# Λ doubling in a ²Π state: how the splitting varies with J

In each spin component of a ²Π state, the two levels of opposite parity with the same $J$ are split by an amount that depends on $J$, on the ratio $Y=A/B$ and on two constants, $p$ and $q$. With $E_f-E_e=\delta$, the results to be derived are:

- **Case (a)**, $|Y|\gg\left(J+\tfrac12\right)^2$:
$$\delta_{1/2}\to(p+2q)\left(J+\tfrac12\right),$$
$$\delta_{3/2}\to\left(\frac{p}{Y^2}+\frac{2q}{Y}\right)\left(J-\tfrac12\right)\left(J+\tfrac12\right)\left(J+\tfrac32\right).$$
In the second line each of $p$ and $q$ carries its own leading power of $1/Y$.
- **Case (b)**, $Y=0$:
$$\delta=qN(N+1)+\tfrac12p(N+1)\quad\text{for }N=J+\tfrac12,$$
$$\delta=-qN(N+1)+\tfrac12pN\quad\text{for }N=J-\tfrac12.$$

The first route solves a secular equation for an effective Hamiltonian. The second lets a distant ²Σ⁺ state push on the ²Π levels. The second also shows how $p$ and $q$ depend on the reduced mass, which turns OH into OD.

## Conventions

All energies and constants are wavenumbers; angular momenta are in units of $\hbar$. Write
$$x=J+\tfrac12,\qquad r=\sqrt{x^2-1},\qquad r^2=\left(J-\tfrac12\right)\left(J+\tfrac32\right).$$

The basis kets $|\Lambda,\Sigma,\Omega\rangle$ have $\Omega=\Lambda+\Sigma$. In the molecular frame $J_-$ *raises* $\Omega$, because the components of $\mathbf J$ there obey commutators of reversed sign, while $S_-$ lowers $\Sigma$ as usual. Ladder elements are positive. Phases are chosen so that inversion of all coordinates turns $|\Lambda,\Sigma,\Omega\rangle$ into $(-1)^{J-1/2}|{-\Lambda},-\Sigma,-\Omega\rangle$. The parity states are then
$$|\Omega,s\rangle=\frac{|1,\Sigma,\Omega\rangle+s\,|{-1},-\Sigma,-\Omega\rangle}{\sqrt2},\qquad s=\pm1.$$
Levels with $s=+1$ have parity $(-1)^{J-1/2}$ and are called $e$; those with $s=-1$ are called $f$.

Without Λ doubling the Hamiltonian is
$$H_0=B\mathbf N^2+AL_zS_z,\qquad \mathbf N=\mathbf J-\mathbf S.$$
Since $\mathbf N^2=\mathbf J^2+\mathbf S^2-2J_zS_z-(J_+S_-+J_-S_+)$, its matrix in the order $\Omega=\frac32,\frac12$ is
$$\frac{H_0}{B}=\begin{pmatrix}x^2-1+\frac Y2&-r\\-r&x^2+1-\frac Y2\end{pmatrix}.$$

**Pause and predict.** Does this matrix depend on $s$?

It does not. $H_0$ leaves $\Lambda$ unchanged, so it cannot distinguish the sum of the two halves from their difference. Its eigenvalues are
$$\frac{E}{B}=x^2+\frac Z2,\qquad Z=\pm\sqrt{(Y-2)^2+4r^2}=\pm\sqrt{Y^2-4Y+4x^2}.$$
For $J\ge\frac32$, each root $Z$ labels one pair of degenerate $e$ and $f$ levels. For large $|Y|$, the level with $\Omega=\frac32$ has $Z\approx Y$, and the level with $\Omega=\frac12$ has $Z\approx-Y$. This holds for either sign of $A$.

## Route 1: the secular equation

### Step 1. Connect the two halves

A splitting needs an operator that turns $\Lambda=-1$ into $\Lambda=+1$. The premise of this route is the effective operator
$$H_{\Lambda}=|{+1}\rangle\langle{-1}|\left(\tfrac12qN_-^2-\tfrac12pN_-S_-\right)+\text{h.c.}$$
It defines $p$ and $q$, including their signs. For spin ½, $S_-^2=0$, so inserting $N_-=J_--S_-$ gives
$$\tfrac12qN_-^2-\tfrac12pN_-S_-=\tfrac12qJ_-^2-\tfrac12(p+2q)J_-S_-.$$

**Pause and predict.** Which of the two terms can act within $\Omega=\pm\frac12$, and which can reach $\Omega=\frac32$?

The term $J_-S_-$ raises $\Omega$ by one and lowers $\Sigma$ by one. It takes $|{-1},\frac12,-\frac12\rangle$ to $|1,-\frac12,\frac12\rangle$, with ladder factor $x$. The term $J_-^2$ raises $\Omega$ by two and keeps $\Sigma$. It takes $|{-1},\frac12,-\frac12\rangle$ to $|1,\frac12,\frac32\rangle$, with ladder factors $x$ and $r$. Neither term connects $-\frac32$ to $+\frac32$, which would require a change of three.

In the parity basis the result is
$$H_\Lambda=s\begin{pmatrix}0&\frac12qxr\\\frac12qxr&-\frac12(p+2q)x\end{pmatrix}.$$

There is an internal check. For $p=0$ the operator contains $\mathbf N$ alone, so it must commute with $\mathbf N^2$. The $q$ part of this matrix does commute with $H_0/B$ taken at $Y=0$. This fixes the relative sign of its two entries.

### Step 2. Differentiate the determinant

Let $\epsilon=E/B$, and abbreviate $u=(p+2q)x/(2B)$ and $k=qxr/(2B)$. The secular equation is
$$F(\epsilon,s)=\left(x^2-1+\tfrac Y2-\epsilon\right)\left(x^2+1-\tfrac Y2-su-\epsilon\right)-(-r+sk)^2=0.$$
Treat $s$ as a continuous variable near zero. To first order in $p$ and $q$, the level moves by $s\,d\epsilon/ds$, with
$$\frac{d\epsilon}{ds}=-\frac{\partial F/\partial s}{\partial F/\partial\epsilon}.$$
At $s=0$, where $\epsilon=x^2+Z/2$,
$$\frac{\partial F}{\partial s}=\tfrac12u(Z-Y+2)+2rk,\qquad\frac{\partial F}{\partial\epsilon}=Z.$$

**Pause and predict.** The $e$ level has $s=+1$ and the $f$ level has $s=-1$. What multiple of $d\epsilon/ds$ is the splitting?

Since $\delta=E_f-E_e$, it is $-2B\,d\epsilon/ds$. Therefore
$$\delta=\frac xZ\left[\tfrac12(p+2q)(Z-Y+2)+2qr^2\right].$$

### Step 3. Factor

From $Z^2=(Y-2)^2+4r^2$ it follows that
$$4r^2=(Z-Y+2)(Z+Y-2).$$
Replacing $2qr^2$ by half of $q$ times this product gives a common factor, and
$$\boxed{\delta=x\,\frac{Z-Y+2}{2Z}\,\bigl[p+q(Z+Y)\bigr]}$$
This formula covers both spin components and the whole passage from case (a) to case (b), to first order in $p$ and $q$.

### Step 4. Take the limits

**Ω = ½, large $|Y|$.** Here $Z\approx-(Y-2)$. The fraction tends to 1 and $Z+Y$ tends to 2, so
$$\delta_{1/2}\to(p+2q)x.$$

**Ω = 3/2, large $|Y|$.** Now $Z\approx Y-2$.

**Pause and predict.** What happens to the fraction in the boxed formula?

Its numerator tends to zero. The factoring identity gives the rate:
$$Z-Y+2=\frac{4r^2}{Z+Y-2}\to\frac{2r^2}{Y}.$$
The fraction therefore becomes $r^2/Y^2$. In the bracket, the leading coefficient of $q$ is $2Y$. Hence
$$\delta_{3/2}\to xr^2\,\frac{p+2qY}{Y^2}=xr^2\left(\frac p{Y^2}+\frac{2q}Y\right).$$
The product $xr^2$ is the stated product of three factors in $J$.

**Case (b), $Y=0$.** The roots are $Z=\pm2x$, and the boxed formula gives
$$\delta=(x+1)\left(\tfrac12p+qx\right)\quad\text{and}\quad\delta=(x-1)\left(\tfrac12p-qx\right).$$
The upper root belongs to $N=x$, the lower to $N=x-1$. Substitution yields the two case (b) results at the head of the text.

**Large $J$ at fixed $Y$.** Let $\tau=\pm1$ be the sign of $Z$. Then $Z=2\tau x+O(1/x)$, and expansion of the boxed formula gives
$$\delta=\tau qx^2+\left(\tfrac12p+q\right)x+O(1).$$
Neither displayed coefficient contains $Y$. For $q\neq0$ the splitting thus approaches $\tau qN(N+1)$ in ratio, with the linear term $\frac12pN$ as correction.

The sign $\tau$ comes from the $e/f$ labels. At fixed $N$, the level of parity $(-1)^N$ is $e$ when $J=N+\frac12$ and $f$ when $J=N-\frac12$. If the level of parity $(-1)^N$ is subtracted from its partner, the $q$ part is $-qN(N+1)$ for both spin components.

## Route 2: repulsion by a ²Σ⁺ state

This route does not use $H_\Lambda$. It starts from one ²Σ⁺ state that lies $\Delta$ above the ²Π state.

### Step 1. Find the coupling

The rotation of the nuclei contributes $B(\mathbf N-\mathbf L)^2$. Its part that changes $\Lambda$ is $-B(N_+L_-+N_-L_+)$. Spin–orbit coupling contributes $\frac12a(L_+S_-+L_-S_+)$. Define two real electronic quantities:
$$b=\langle\Pi,1|BL_+|\Sigma\rangle,\qquad\xi=\tfrac12\langle\Pi,1|aL_+|\Sigma\rangle.$$

Since $-BN_-L_+=-BJ_-L_++BS_-L_+$, the elements leading to $\Lambda=1$ are:

| from ²Σ⁺ with | to ²Π with | element |
|---|---|---|
| $\Omega=\frac12$ | $\Omega=\frac32$ | $-br$ |
| $\Omega=\frac12$ | $\Omega=\frac12$ | $\xi+b$ |
| $\Omega=-\frac12$ | $\Omega=\frac12$ | $-bx$ |

The elements leading to $\Lambda=-1$ follow by reversing all signs of $\Lambda$, $\Sigma$ and $\Omega$.

**Pause and predict.** In the parity basis, which of these elements acquires a factor $s$?

The third does, because it starts from the opposite half of the Σ state. The couplings to $|\Sigma,s\rangle$ are
$$V_{3/2}=-br,\qquad V_{1/2}=\xi+b-sbx.$$
The Σ partner of an $e$ level has $\mathbf N^2=x^2-x$, hence $N=J-\frac12$. The partner of an $f$ level has $\mathbf N^2=x^2+x$, hence $N=J+\frac12$. Their parities $(-1)^N$ agree with the definitions of $e$ and $f$.

### Step 2. Subtract two squares

Let a level of $H_0$ have real amplitudes $c_3$ and $c_1$ on $\Omega=\frac32$ and $\frac12$. Second-order perturbation theory with a common denominator $\Delta$ shifts it by
$$-\frac{(g-sbxc_1)^2}{\Delta},\qquad g=(\xi+b)c_1-brc_3.$$
The squares of $g$ and of $bxc_1$ are the same for $e$ and $f$. Their cross term survives in the difference:
$$\delta=-\frac{4bxc_1}{\Delta}\bigl[(\xi+b)c_1-brc_3\bigr].$$

**Pause and predict.** What does this say about a level with $c_1=0$?

It has no splitting at this order with a common denominator. To this approximation an $\Omega=\frac32$ level splits only through its $\Omega=\frac12$ character.

### Step 3. Case (a)

For $\Omega=\frac12$, set $c_1=1$ and $c_3=0$:
$$\delta_{1/2}=-\frac{4b(\xi+b)}\Delta x.$$
This has the form $(p+2q)x$ if
$$p=-\frac{4b\xi}\Delta,\qquad q=-\frac{2b^2}\Delta.$$
These are the definitions of $p$ and $q$ in this route. The remaining results test them, since no further freedom is left.

For $\Omega=\frac32$, set $c_3\approx1$. First-order mixing by the off-diagonal element $-Br$ across the gap $A-2B$ gives $c_1\approx-r/Y$ for large $|Y|$. Keeping the leading term in $\xi$ and in $b$ separately,
$$\delta_{3/2}\to-\frac{4bx}\Delta\left(\frac{\xi r^2}{Y^2}+\frac{br^2}Y\right)=xr^2\left(\frac p{Y^2}+\frac{2q}Y\right).$$
The $p$ term needs the borrowed amplitude twice, the $q$ term once. That is the origin of the two powers of $Y$.

### Step 4. Case (b)

At $Y=0$ the levels are eigenstates of $\mathbf N^2$. The second row of its matrix gives:

- for $N=x$: $-rc_3=(x-1)c_1$, so $c_1^2=\dfrac{x+1}{2x}$;
- for $N=x-1$: $-rc_3=-(x+1)c_1$, so $c_1^2=\dfrac{x-1}{2x}$.

**Pause and predict.** Insert the first line into the splitting. Which power of $x$ multiplies $b^2$?

The bracket becomes $c_1(\xi+bx)$, and
$$\delta=-\frac{2b(x+1)(\xi+bx)}\Delta=qx(x+1)+\tfrac12p(x+1).$$
The leading power is $x^2$. The second line gives
$$\delta=-\frac{2b(x-1)(\xi-bx)}\Delta=-qx(x-1)+\tfrac12p(x-1).$$
With $N=x$ and $N=x-1$ these are the case (b) results again.

## From OH to OD

Take the same bond length and the same electronic quantities $A$, $a$, $\Delta$ and $\langle L_+\rangle$ for both isotopologues. With $\rho=\mu_{\rm OH}/\mu_{\rm OD}$, $B$ scales by $\rho$. Then $b$ scales by $\rho$ and $\xi$ stays fixed, so Route 2 gives
$$p\to\rho p,\qquad q\to\rho^2q,\qquad Y\to Y/\rho.$$

**Pause and predict.** By which power of $\rho$ does the case (a) splitting of $\Omega=\frac32$ change?

For the first term, $p/Y^2$ gives $\rho\cdot\rho^2$. For the second, $q/Y$ gives $\rho^2\cdot\rho$. Both scale as $\rho^3$. For $\Omega=\frac12$ the two parts scale differently, as $\rho$ and $\rho^2$.

The masses are 15.995 amu for O, 1.0078 amu for H and 2.0141 amu for D, which give $\rho=$ 0.5300. Consider a model hydride with these masses. Its light form has the assumed constants $B=$ 18 cm⁻¹, $A=$ −140 cm⁻¹, $p=$ 0.24 cm⁻¹ and $q=$ −0.04 cm⁻¹. Scaling gives the heavy form $B=$ 9.54 cm⁻¹, $p=$ 0.127 cm⁻¹ and $q=$ −0.0112 cm⁻¹. The ratio $Y$ changes from −7.78 to −14.7.

The boxed formula gives these splittings $\delta$ in cm⁻¹:

| $J$ | Ω = 3/2, OH model | Ω = 3/2, OD model | Ω = 1/2, OH model | Ω = 1/2, OD model |
|---|---|---|---|---|
| 3/2 | 0.0555 | 0.0101 | 0.265 | 0.199 |
| 7/2 | 0.454 | 0.0928 | 0.186 | 0.326 |
| 11/2 | 1.27 | 0.289 | −0.309 | 0.340 |

The columns are named by the case (a) component from which each level develops.

At $J=\frac32$ the heavy-to-light ratio for $\Omega=\frac32$ is 0.182, while the case (a) limit predicts $\rho^3=$ 0.149. The difference comes from the finite $Y$. The limiting formula gives 0.0855 cm⁻¹ for the light form and 0.0127 cm⁻¹ for the heavy one. Its relative error is smaller for the heavy form, whose $|Y|$ is larger.

**Pause and predict.** Why does one entry in the $\Omega=\frac12$ columns have the opposite sign?

For this component $Z>0$, and the bracket $p+q(Z+Y)$ starts positive. As $J$ grows, $Z$ grows, and the negative $q$ takes over. Setting the bracket to zero gives $Z=-p/q-Y$, and squaring gives
$$x_0^2=\frac14\left(\frac{p^2}{q^2}+\frac{2pY}q+4Y\right).$$
The crossing lies at $J=$ 4.46 for the light model and at $J=$ 9.52 for the heavy one. Such a value marks where the sign changes between neighbouring half-integer $J$.

The OH model is compared with the OD model in both spin components, with $\delta$ from the boxed formula drawn as a continuous function of $J$. The constants are held at $A=$ −140 cm⁻¹ for both and, for the light form, $B=$ 18 cm⁻¹, $p=$ 0.24 cm⁻¹ and $q=$ −0.04 cm⁻¹, from which the heavy form is scaled. The $\Omega=\frac32$ splitting grows with $J$ in both models, much faster in the light one, while the $\Omega=\frac12$ splitting falls through zero, at lower $J$ in the light one.

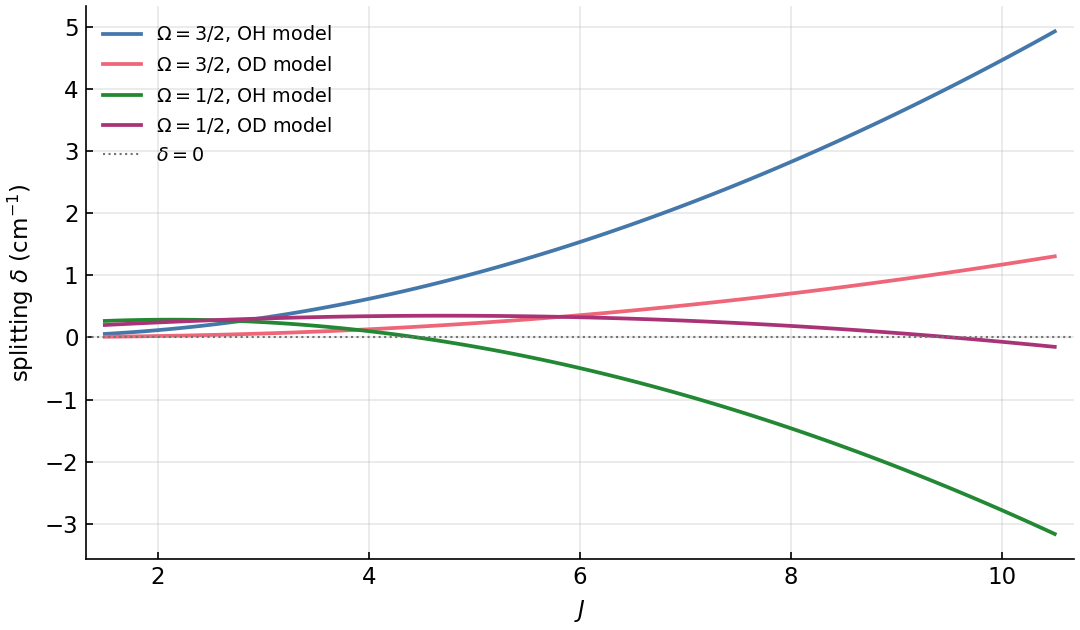

## What each route assumes

**Both routes** describe the unperturbed ²Π state by $B\mathbf N^2+AL_zS_z$, without centrifugal distortion, spin–rotation coupling or hyperfine structure. Both keep the splitting to first order in $p$ and $q$.

**Route 1** assumes the operator form of $H_\Lambda$. It takes $p$ and $q$ as given constants and makes no statement about the states that cause them. By itself it supplies no mass scaling.

**Route 2** assumes one ²Σ⁺ state, couplings small compared with $\Delta$, and a denominator $\Delta$ that is the same for all levels considered. In return it yields $p$ and $q$ from $b$, $\xi$ and $\Delta$.

**The isotopic comparison** adds the premise that the bond length and the electronic quantities do not change with mass.